## The oscillator and the claim

**Lecturer:** Take a nonrelativistic particle of mass $m$ and charge $q$ on the whole $x$ axis, bound by a harmonic force of angular frequency $\omega>0$. Add a static, uniform electric field $F$, counted positive along $+x$, whose potential vanishes at $x=0$. In SI units the field exerts the force $qF$, and the Hamiltonian is

$$\hat H=\frac{p^2}{2m}+V(x),\qquad V(x)=\frac12m\omega^2x^2-qFx,\qquad [x,p]=i\hbar. \tag{1}$$

States are square-integrable functions of $x$, and $x$, $p$ and $\hat H$ are self-adjoint operators. Define two lengths and an energy,

$$b=\sqrt{\frac{\hbar}{m\omega}},\qquad x_0=\frac{qF}{m\omega^2},\qquad \Delta=\frac{q^2F^2}{2m\omega^2}. \tag{2}$$

The claim is that each eigenfunction $\psi_n$ is the field-free one moved by $x_0$, and that

$$E_n=\hbar\omega\left(n+\frac12\right)-\frac{q^2F^2}{2m\omega^2},\qquad n=0,1,2,\dots \tag{3}$$

**Student:** The term $-qFx$ falls without bound on one side. Before I accept any spectrum, I want to see that the potential has a minimum.

**Lecturer:** The slope $V'=m\omega^2x-qF$ vanishes at $x_0$, and the curvature $V''=m\omega^2$ is positive everywhere. The minimum is therefore at $x_0$, where $V=-\Delta$.

**Student:** That locates a classical particle at rest. It does not tell me how an excited quantum state responds.

**Lecturer:** Then we calculate the response state by state. Define the polarisability of state $n$ as the derivative of its mean dipole moment, and the oscillator strength of the transition from $n$ to $k$, by

$$\alpha_n=\frac{d}{dF}\,q\langle\psi_n|x|\psi_n\rangle,\qquad f_{kn}=\frac{2m}{\hbar^2}(E_k-E_n)\,|\langle\psi_k|x|\psi_n\rangle|^2. \tag{4}$$

With this convention a downward transition has negative strength. The rest of the claim is

$$\alpha_n=\frac{q^2}{m\omega^2},\qquad f_{n+1,n}=n+1,\qquad f_{n-1,n}=-n, \tag{5}$$

with all other strengths zero. We derive (3) and (5) once from the differential equation and once from the perturbation series.

## First route: the differential equation

**Lecturer:** Complete the square:

$$V(x)=\frac12m\omega^2(x-x_0)^2-\Delta.$$

The cross term is $-m\omega^2x_0x=-qFx$, and the constant $\frac12m\omega^2x_0^2$ equals $\Delta$ and cancels. Introduce

$$\xi=\frac{x-x_0}{b},\qquad \eta=\frac{2(E+\Delta)}{\hbar\omega},\qquad \psi(x)=u(\xi).$$

Since $\hbar^2/(2mb^2)=m\omega^2b^2/2=\hbar\omega/2$, the Schrödinger equation $\hat H\psi=E\psi$ with $p=-i\hbar\,d/dx$ becomes

$$u''+(\eta-\xi^2)\,u=0. \tag{6}$$

**Student:** The field has vanished from the equation, but you may have pushed it into the boundary condition.

**Lecturer:** The condition is that $\int|\psi|^2dx$ over the whole line be finite. That integral equals $b\int|u|^2d\xi$, again over the whole line, so the condition does not contain $F$ either. The allowed values of $\eta$ are thus independent of the field.

To find them, put $u=h(\xi)e^{-\xi^2/2}$. Then $u''=[h''-2\xi h'+(\xi^2-1)h]e^{-\xi^2/2}$, and (6) turns into

$$h''-2\xi h'+(\eta-1)h=0.$$

Insert $h=\sum_jc_j\xi^j$ and collect the power $\xi^j$:

$$c_{j+2}=\frac{2j+1-\eta}{(j+1)(j+2)}\,c_j.$$

For $\eta=2n+1$ the series with the parity of $n$ stops at $\xi^n$. Scaled to the leading coefficient $2^n$, it is the Hermite polynomial $H_n(\xi)$. The normalised solutions are the Hermite functions

$$u_n(\xi)=\frac{H_n(\xi)\,e^{-\xi^2/2}}{\sqrt{2^n\,n!\,\sqrt\pi}}.$$

**Student:** You have picked the series that stop. One that does not stop might still give a normalisable function, and then your list of levels would have gaps.

**Lecturer:** Here I use the theorem that the Hermite functions form a complete orthonormal set among the square-integrable functions on the line. Eigenfunctions of a self-adjoint operator with different eigenvalues are orthogonal. A normalisable solution with any other $\eta$ would be orthogonal to every $u_n$, and completeness would force it to be zero. The same argument excludes a second independent eigenfunction at $\eta=2n+1$.

Undoing the substitutions gives

$$\psi_n(x)=\frac{1}{\sqrt b}\,u_n\!\left(\frac{x-x_0}{b}\right),\qquad E_n=\hbar\omega\left(n+\frac12\right)-\Delta. \tag{7}$$

This is (3), together with the shift of every state by $x_0$.

**Student:** The polarisability and the strengths need matrix elements, and you have computed none.

**Lecturer:** They follow from the Hermite recurrence $\xi H_n=\frac12H_{n+1}+nH_{n-1}$. With the normalisation factors included it reads

$$\xi u_n=\sqrt{\frac{n+1}{2}}\,u_{n+1}+\sqrt{\frac n2}\,u_{n-1},$$

where the last term is absent for $n=0$. Write $x=x_0+b\xi$ and use orthonormality:

$$\langle\psi_k|x|\psi_n\rangle=x_0\,\delta_{kn}+\frac{b}{\sqrt2}\left(\sqrt{n+1}\,\delta_{k,n+1}+\sqrt n\,\delta_{k,n-1}\right). \tag{8}$$

The diagonal element gives the mean dipole moment $qx_0=q^2F/(m\omega^2)$. It is linear in $F$ and free of $n$, so $\alpha_n=q^2/(m\omega^2)$ for every state and every field.

For the neighbouring levels $E_{n\pm1}-E_n=\pm\hbar\omega$, and $m\omega b^2/\hbar=1$. Definition (4) then gives

$$f_{n+1,n}=\frac{2m\omega}{\hbar}\,\frac{b^2(n+1)}{2}=n+1,\qquad f_{n-1,n}=-\frac{2m\omega}{\hbar}\,\frac{b^2n}{2}=-n.$$

Their sum is 1, the value of the Thomas–Reiche–Kuhn sum $\sum_kf_{kn}$ for one particle.

**Student:** The strengths carry both signs. Two of them adding to 1 does not show that the others vanish, since those could cancel among themselves.

**Lecturer:** The vanishing comes from (8): the matrix element is zero for $|k-n|>1$, and for $k=n$ the energy difference in (4) is zero. That is the sense in which the two transitions exhaust the sum.

## Second route: the perturbation series to all orders

**Student:** Suppose I never notice the square and treat $-qFx$ as a perturbation. I then get an infinite series in $F$, and I see no reason for it to stop.

**Lecturer:** We construct that series without using (6), (7) or (8). Define

$$a=\frac{1}{\sqrt2}\left(\frac xb+\frac{ibp}{\hbar}\right),\qquad N=a^\dagger a,\qquad X=a^\dagger+a,\qquad G=a^\dagger-a.$$

The commutator in (1) gives $[a,a^\dagger]=1$, and hence $[N,a]=-a$ and $[N,a^\dagger]=a^\dagger$. Position and momentum are $x=bX/\sqrt2$ and $p=i\hbar G/(\sqrt2\,b)$, and the Hamiltonian becomes

$$\hat H=\hbar\omega\left(N+\frac12-\lambda X\right),\qquad \lambda=\frac{qFb}{\sqrt2\,\hbar\omega}=\frac{x_0}{\sqrt2\,b}. \tag{9}$$

From (2), $\hbar\omega\lambda^2=\Delta$.

The operator $N$ has no negative eigenvalue, because its expectation value in a state $v$ is $\|av\|^2$. Each application of $a$ lowers an eigenvalue by one, so the descent must end on a vector annihilated by $a$, and the eigenvalues are $0,1,2,\dots$ I take as a premise that this lowest vector is unique up to a factor and that the ladder built on it is a complete basis. With the phases chosen to make the coefficients positive,

$$a|n\rangle=\sqrt n\,|n-1\rangle,\qquad a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle.$$

Now expand an eigenvector and its energy,

$$\psi_n=\sum_{k\ge0}\lambda^k\chi_k,\qquad \chi_0=|n\rangle,\qquad E_n=\hbar\omega\Big(n+\frac12+\sum_{j\ge1}\varepsilon_j\lambda^j\Big).$$

The coefficient of $\lambda^k$ in the eigenvalue equation is the Rayleigh–Schrödinger condition

$$(N-n)\chi_k-X\chi_{k-1}=\sum_{j=1}^{k}\varepsilon_j\,\chi_{k-j},\qquad k\ge1. \tag{10}$$

**Student:** I can do the first two orders. Projecting the case $k=1$ on $\langle n|$ gives $\varepsilon_1=-\langle n|X|n\rangle=0$. What remains is $(N-n)\chi_1=X|n\rangle$, which is solved by

$$\chi_1=\sqrt{n+1}\,|n+1\rangle-\sqrt n\,|n-1\rangle=G|n\rangle.$$

Projecting the case $k=2$ on $\langle n|$ gives

$$\varepsilon_2=-\langle n|X|\chi_1\rangle=-(n+1)+n=-1. \tag{11}$$

The second-order energy is $-\hbar\omega\lambda^2=-\Delta$. But that says nothing about the fourth order or the sixth.

**Lecturer:** Your $\chi_1$ is one application of $G$, so try

$$\chi_k=\frac{G^k}{k!}\,|n\rangle \tag{12}$$

at every order. To test it we need two commutators, both of which follow from $[a,a^\dagger]=1$:

$$[N,G]=X,\qquad [X,G]=2.$$

The second is a number, so moving $X$ through $k$ factors of $G$ produces $k$ equal terms:

$$XG^k=G^kX+2k\,G^{k-1}. \tag{13}$$

Using this in the commutator of $N$ with a power gives

$$[N,G^k]=\sum_{j=0}^{k-1}G^{k-1-j}XG^j=k\,G^{k-1}X+k(k-1)\,G^{k-2}.$$

Apply both relations to $|n\rangle$, for which $(N-n)|n\rangle=0$. For $k\ge2$,

$$(N-n)\chi_k=\frac{G^{k-1}X|n\rangle}{(k-1)!}+\chi_{k-2},\qquad X\chi_{k-1}=\frac{G^{k-1}X|n\rangle}{(k-1)!}+2\chi_{k-2}.$$

Their difference is

$$(N-n)\chi_k-X\chi_{k-1}=-\chi_{k-2}. \tag{14}$$

Comparison with (10) shows that every order is satisfied with $\varepsilon_2=-1$ and all other $\varepsilon_j=0$.

**Student:** You guessed one solution of (10). Another solution could have other energy coefficients.

**Lecturer:** Suppose the lower orders are known. The projection of (10) on $\langle n|$ fixes $\varepsilon_k$. The other components fix $\chi_k$ apart from a multiple of $|n\rangle$, because $N-n$ is invertible on the remaining number states. Changing these free multiples amounts to multiplying the whole vector by a numerical power series in $\lambda$. Such a factor cancels from the eigenvalue equation, so the $\varepsilon_j$ are unique.

**Student:** It is still a formal series. A term such as $e^{-1/\lambda^2}$ in the energy would have no Taylor coefficients at all, and you would miss it.

**Lecturer:** To exclude it we show that the series for the state converges to an eigenvector. If a vector $v$ contains number states up to $|M\rangle$, neither $a$ nor $a^\dagger$ can multiply its norm by more than $\sqrt{M+1}$. Hence $\|Gv\|$ and $\|Xv\|$ are at most $2\sqrt{M+1}\,\|v\|$. The vector $\chi_k$ reaches up to $|n+k\rangle$, so repeated use of this bound gives

$$\|\chi_k\|\le\frac{2^k}{k!}\sqrt{\frac{(n+k)!}{n!}}.$$

The ratio of successive bounds on $\|\lambda^k\chi_k\|$ is $2|\lambda|\sqrt{n+k+1}/(k+1)$, which tends to zero. The series therefore converges for every $\lambda$.

Let $S_K$ be its sum through order $K\ge1$. By your first-order equation and (14), all lower powers of $\lambda$ cancel in

$$(N-\lambda X-n+\lambda^2)\,S_K=\lambda^{K+1}(\chi_{K-1}-X\chi_K)+\lambda^{K+2}\chi_K.$$

The same bounds send the right side to zero as $K\to\infty$. A self-adjoint operator is closed: if $S_K$ and $\hat HS_K$ both converge, $\hat H$ maps the first limit to the second. The limit of $S_K$ thus satisfies the eigenvalue equation with the energy $\hbar\omega(n+\frac12-\lambda^2)$, which is (3). This proves that the second-order energy is exact at any field strength.

**Student:** I see no displacement yet, and the field might create further states that no series starting from a number state reaches.

**Lecturer:** Sum the vectors (12). Since $\lambda G=-ix_0p/\hbar$,

$$\psi_n=U|n\rangle,\qquad U=e^{\lambda G}=e^{-ix_0p/\hbar}.$$

This is the unitary translation operator, which takes a wave function $\phi(x)$ to $\phi(x-x_0)$. A unitary operator carries a complete orthonormal basis into another, so the $\psi_n$ are normalised and no state is missing.

Multiplying (13) by $\lambda^k/k!$ and summing gives $XU=U(X+2\lambda)$, or

$$U^\dagger xU=x+\sqrt2\,b\lambda=x+x_0.$$

The mean position is therefore $x_0$ in each state, and $\alpha_n=q^2/(m\omega^2)$. The off-diagonal elements of $x$ keep their field-free values, so (4) reduces to

$$f_{kn}=(k-n)\,|\langle k|X|n\rangle|^2.$$

The ladder relations make this $n+1$ for $k=n+1$, $-n$ for $k=n-1$, and zero otherwise, which completes (5).

The sum rule follows from the same algebra. With $[N,X]=G$ and $[X,G]=2$,

$$[x,[\hat H,x]]=\frac{b^2}{2}\,\hbar\omega\,[X,G]=\frac{\hbar^2}{m}.$$

Inserting the complete set $\psi_k$ shows that the expectation value of the left side in $\psi_n$ is $2\sum_k(E_k-E_n)|\langle\psi_k|x|\psi_n\rangle|^2$. Hence $\sum_kf_{kn}=1$.

**Student:** The squared matrix elements grow with $n$, yet the polarisability does not. Where does the growth go?

**Lecturer:** By the Hellmann–Feynman theorem, $dE_n/dF=-q\langle\psi_n|x|\psi_n\rangle$, so the second-order energy is $-\frac12\alpha_nF^2$. Your two terms in (11) can then be written as

$$\alpha_n=\frac{q^2\hbar^2}{m}\sum_{k\ne n}\frac{f_{kn}}{(E_k-E_n)^2}=\frac{q^2}{m\omega^2}\,\big[(n+1)-n\big].$$

The level above pushes $E_n$ down by $(n+1)\Delta$, and the level below pushes it up by $n\Delta$. Both transitions have the same squared energy difference, so the denominator comes out of the sum and the sum rule supplies the factor 1.

## What each route assumes

**Student:** Your $U$ is the substitution $x\to x-x_0$ again. Why should I count two derivations?

**Lecturer:** In the first route the translation is the opening step, and the energies come from a differential equation. In the second the energies come from the recursion (10), and the translation appears when the series is summed. Neither uses a result of the other.

They share the model (1): one nonrelativistic coordinate, constants $m$, $q$ and $\omega>0$ that do not depend on $F$, and a prescribed static, uniform field. They also share the self-adjointness of $\hat H$. Neither assumes that $F$ is small.

The first route uses three further facts:

- The potential is a quadratic polynomial with positive curvature, so that completing the square leaves a parabola and a constant.
- The domain is the whole line, so that the translation leaves the boundary condition unchanged.
- The Hermite functions are orthonormal and complete, and obey the recurrence that gave (8).

The second route uses these instead:

- The canonical commutator holds, with a self-adjoint $p$, which makes $U$ unitary.
- The field-free ladder is nondegenerate and complete, which makes the $\varepsilon_j$ unique and the list of states full.
- The perturbation is linear in $a$ and $a^\dagger$, so that $[X,G]$ is a number and the recursion closes in (14).

**Student:** Completeness of the ladder is completeness of the Hermite functions in another notation. And you also assumed a power series in $\lambda$.

**Lecturer:** The completeness is indeed one fact about the field-free oscillator, and both routes rest on it. The power series was a trial form, which the convergence proof turned into a result.

**Student:** Then test the linearity. If I give the field a gradient, does the series still stop?

**Lecturer:** Let the field be $F+gx$ with constant $g$, which adds $-qgx^2/2$ to $V$. Put $\kappa=qg/(m\omega^2)$ and take $|\kappa|<1$. The potential is still a parabola, so the first route applies with $\omega$ replaced by $\omega\sqrt{1-\kappa}$. At $F=0$ it gives

$$E_n=\hbar\omega\left(n+\frac12\right)\sqrt{1-\kappa}=\hbar\omega\left(n+\frac12\right)\left(1-\frac\kappa2-\frac{\kappa^2}{8}-\frac{\kappa^3}{16}-\dots\right).$$

The third-order term is not zero. For this quadratic perturbation the first route survives, while the series in $\kappa$ goes on past second order.

## A calcium ion in a stray field

**Student:** You say that $\lambda$ need not be small. How large is it for a trapped ion?

**Lecturer:** Model a Ca⁺ ion as a point charge $q=e$ of mass 40 amu, in a static harmonic well with an assumed frequency $\omega/2\pi$ of 1 MHz. Apply a stray field of 1 V/m along the axis of motion. Equations (2), (5) and (9) give the following values for this model well.

| Quantity | Value |
|---|---|
| Oscillator length $b$ | 15.9 nm |
| Displacement $x_0$ | 61.1 nm |
| Level spacing $\hbar\omega$ | 4.14 × 10⁻⁹ eV |
| Lowering $\Delta$ of each level | 3.06 × 10⁻⁸ eV |
| Coupling $\lambda$ | 2.72 |
| Polarisability $\alpha_n$ | 9.79 × 10⁻²⁷ C m²/V |

**Student:** The coupling exceeds 1, and each level drops by 7.39 level spacings. Levels ought to cross.

**Lecturer:** They all drop by the same $\Delta$, so every spacing remains $\hbar\omega$. The field changes neither the transition frequency nor the strengths, although it moves the ion by 3.84 oscillator lengths.

How can the levels fall by many spacings and never meet? The plot shows the four lowest energies (3) against $F$ for the ion of mass 40 amu at $\omega/2\pi$ = 1 MHz, together with the bottom of the well, $-\Delta$. Each level follows the same parabola at a fixed height $(n+\frac12)\hbar\omega$ above that bottom, so at the marked field of 1 V/m the whole ladder has dropped by 7.39 spacings with its rungs as far apart as before.

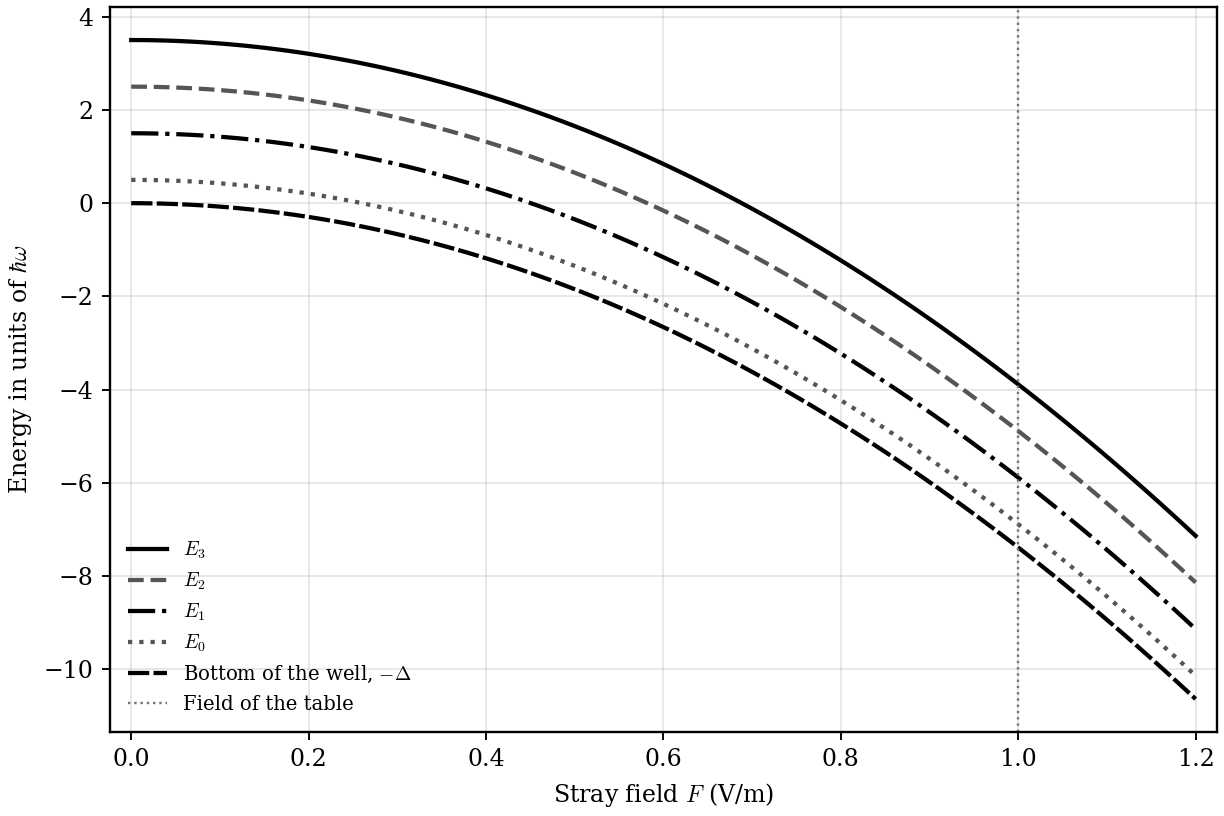

**Student:** The second-order energy was computed from the first-order state. If that energy is exact, the state should be right as well.

**Lecturer:** Compare the two for $n=0$. From $[a,G]=1$ follows $aU=U(a+\lambda)$, and therefore $a\psi_0=\lambda\psi_0$. The amplitudes $d_k=\langle k|\psi_0\rangle$ then obey $\sqrt{k+1}\,d_{k+1}=\lambda d_k$, and normalisation gives

$$d_k=e^{-\lambda^2/2}\,\frac{\lambda^k}{\sqrt{k!}}.$$

The normalised first-order state is $(|0\rangle+\lambda|1\rangle)/\sqrt{1+\lambda^2}$. Its squared overlap with $\psi_0$ is

$$\frac{(d_0+\lambda d_1)^2}{1+\lambda^2}=(1+\lambda^2)\,e^{-\lambda^2},$$

which for the model ion is 0.00519, less than one percent. The series for the energy stops at second order, while the series for the state has a nonzero term at every order.